# Two film stresses from three strongly bowed wafers

## Data and question

Three (001) silicon wafers, each of diameter 300 mm and thickness $h=$ 775 µm, carry a SiN/SiO₂ multilayer on one face. The total nitride thickness $t_N$ and the total oxide thickness $t_O$ differ from wafer to wafer. The bow $B$ is the height of the edge above the centre, positive when the film side is concave. I made these readings for the exercise and rounded them to whole micrometres.

| Wafer | $t_N$ (µm) | $t_O$ (µm) | $B$ (µm) |
|---|---:|---:|---:|
| 1 | 1.0 | 3.0 | 276 |
| 2 | 2.0 | 2.0 | 776 |
| 3 | 3.0 | 1.0 | 1109 |

Each bow has an independent standard error $s_B=$ 4 µm. The thickness $h$ is common to the three wafers and has a standard error $s_h=$ 2 µm. I want the mean nitride stress $\sigma_N$ and the mean oxide stress $\sigma_O$, tension positive, with their errors.

My premises are:

- The wafers were flat before deposition, their edges are free, and gravity has been removed from the readings.
- Both stresses are the same on all three wafers, so the film force per unit width is $f=\sigma_Nt_N+\sigma_Ot_O$.
- The stack is thin against $h$. Its own stiffness is dropped, and $f$ acts at distance $h/2$ from the midplane.
- Slopes are small, so von Kármán plate theory holds, and the deflection is quadratic.

## From curvature to force

I take an isotropic disc of radius $R$, Young's modulus $E$ and Poisson ratio $\nu$, with $w=(\kappa_xx^2+\kappa_yy^2)/2$. Its Gaussian curvature $G=\kappa_x\kappa_y$ forces the midplane to stretch. With an Airy function $\phi$ for the in-plane forces per width, compatibility reads $\nabla^4\phi=-EhG$. The free edge requires $\phi=\phi'=0$ at $r=R$, hence

$$\phi=-\frac{EhG}{64}(R^2-r^2)^2 .$$

Because $\phi'(R)=0$, the part of the stretching energy that contains $\nu$ integrates to zero. What remains, per unit area, is

$$\frac{1}{\pi R^2}\,\frac{1}{2Eh}\int_0^R(\nabla^2\phi)^2\,2\pi r\,dr=\frac{EhR^4G^2}{384}.$$

The film also puts a uniform in-plane force $-f$ into the substrate. This adds a constant to the energy. Its cross term with $\phi$ is proportional to $\int\nabla^2\phi\,dA=2\pi R\,\phi'(R)=0$.

With $D=Eh^3/[12(1-\nu^2)]$, the curvature-dependent energy per area is

$$u=\frac D2(\kappa_x^2+\kappa_y^2+2\nu\kappa_x\kappa_y)+\frac{EhR^4}{384}\kappa_x^2\kappa_y^2-\frac{fh}{2}(\kappa_x+\kappa_y).$$

I set $\partial u/\partial\kappa_x=0$ at $\kappa_x=\kappa_y=\kappa$:

$$f=\frac{Eh^2\kappa}{6(1-\nu)}\left[1+\frac{1-\nu}{1+\nu}\left(\frac{\kappa}{\kappa_c}\right)^2\right],\qquad \kappa_c=\frac{4h}{R^2\sqrt{1+\nu}} .$$

The meaning of $\kappa_c$ follows from the second derivatives. Against unequal changes of the two curvatures, the stiffness is

$$u_{xx}-u_{xy}=D(1-\nu)\left(1-\kappa^2/\kappa_c^2\right).$$

It vanishes at $\kappa_c$, where the spherical shape loses stability. Against equal changes, the stiffness $D(1+\nu)+EhR^4\kappa^2/64$ is positive.

For the readings I substitute $\kappa=2B/R^2$ and write $M=E/(1-\nu)$:

$$f=\frac{M}{3R^2}\left[h^2B+\frac{1-\nu}{4}B^3\right],\qquad B_c=\frac{2h}{\sqrt{1+\nu}} .$$

The first term is linear Stoney. The second has the sign of $B$, so linear Stoney underestimates $|f|$ at every nonzero bow on this branch.

## Elastic constants of the disc

The compiled values for Si (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Zero stress normal to the (001) face gives

$$Q_{11}=C_{11}-C_{12}^2/C_{11},\qquad Q_{12}=C_{12}-C_{12}^2/C_{11}.$$

Equal biaxial strain therefore meets the modulus $M=Q_{11}+Q_{12}=$ 180 GPa.

The disc formula needs an isotropic plate, so I replace the crystal by its average over in-plane directions. A unit strain along angle $\theta$ has twice the energy density

$$Q_{11}(\cos^4\theta+\sin^4\theta)+2(Q_{12}+2C_{44})\sin^2\theta\cos^2\theta ,$$

whose average is $\bar Q=(3Q_{11}+Q_{12}+2C_{44})/4$. For an isotropic plate $\bar Q=M/(1+\nu)$, so $\nu=M/\bar Q-1=$ 0.161. The stresses below belong to this averaged model.

The critical bow is $B_c=$ 1439 µm. All three readings lie below it, the largest at 0.771 of $B_c$, so I may use the spherical branch. There $f$ rises monotonically with $B$, and each bow gives one force.

The full force pulls away from the linear Stoney line as the bow grows, and at the reading of wafer 3 it is 1.43 times the linear value. Both laws are plotted against $B$ for the averaged disc, with $h=$ 775 µm, $R=$ 150 mm, $M=$ 180 GPa and $\nu=$ 0.161 held fixed. The points place the three measured bows on the full curve.

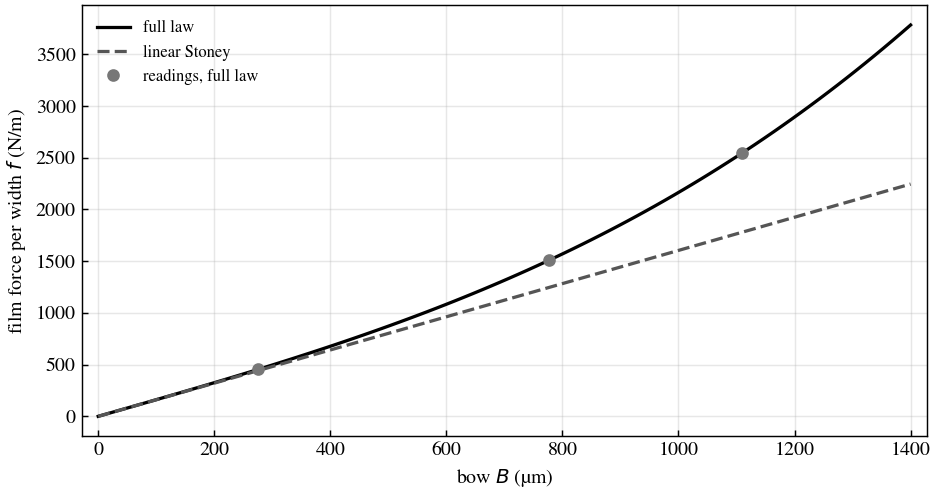

## Forces and their errors

Differentiating $f(B)$ gives

$$s_f=\frac{M}{3R^2}\left[h^2+\frac{3(1-\nu)}{4}B^2\right]s_B .$$

With $q=(1-\nu)B^2/(4h^2)$, a small relative error in $B$ is multiplied by $(1+3q)/(1+q)$. The factor is 1 at small bow and grows with $q$. A relative error in $h$ is multiplied by $2/(1+q)$, because the cubic term doesn't contain $h$.

| Wafer | linear $f$ (N/m) | full $f$ (N/m) | $s_f$ (N/m) |
|---|---:|---:|---:|
| 1 | 442.6 | 454.4 | 6.93 |
| 2 | 1244 | 1506 | 10.5 |
| 3 | 1778 | 2543 | 14.7 |

Before fitting, I can test the force law without knowing either stress. Both thicknesses change in equal steps from wafer to wafer, so the premises require

$$\Delta=f_1-2f_2+f_3=0,\qquad s_\Delta^2=s_1^2+4s_2^2+s_3^2 .$$

The full law gives $\Delta=$ −15.4 N/m with $s_\Delta=$ 26.5 N/m, which is compatible with zero. The linear law gives −268 N/m with a standard error of 15.7 N/m. That is more than ten standard errors from zero, so the data reject linear Stoney under these premises.

## Solving for the stresses

Let the rows of $T$ be $(t_N,t_O)$ and let $W$ be diagonal with entries $1/s_f^2$. Weighted least squares gives

$$\begin{pmatrix}\sigma_N\\ \sigma_O\end{pmatrix}=P\,\mathbf f,\qquad P=(T^{\mathsf T}WT)^{-1}T^{\mathsf T}W .$$

The bow errors carry through to the covariance matrix $(T^{\mathsf T}WT)^{-1}$. Its square-root diagonal is 4.8 MPa for the nitride and 3.2 MPa for the oxide, and the correlation coefficient is −0.75. The negative sign means that an overestimate of one stress tends to accompany an underestimate of the other.

The thickness error is shared, so it shifts all forces together: $\delta f_i=2f_i^{\rm lin}\,\delta h/h$. With the weights held fixed, the stresses shift by $2(\delta h/h)\,P\,\mathbf f^{\rm lin}$. For $\delta h=s_h$ this is 3.3 MPa in $\sigma_N$ and −0.31 MPa in $\sigma_O$. I add these in quadrature to the bow contributions.

A relative error in $M$ at fixed $\nu$ multiplies every force by the same factor and leaves $P$ unchanged. Both stresses then carry that same relative error, which isn't included in the figures below.

## Result and check

- **Nitride:** $\sigma_N=$ 898 ± 5.8 MPa, tensile.
- **Oxide:** $\sigma_O=$ −148 ± 3.2 MPa, compressive.

To check the inversion, I put these stresses back into $f=\sigma_Nt_N+\sigma_Ot_O$ and solve the cubic for the bow. The three wafers return 276.6, 774.2 and 1110.3 µm, each within one $s_B$ of its reading.

An equally weighted fit to the linear forces would have given 623 MPa for the nitride and −45.2 MPa for the oxide. Both are too small in magnitude compared with the full inversion: the missing cubic term has been read as missing film stress.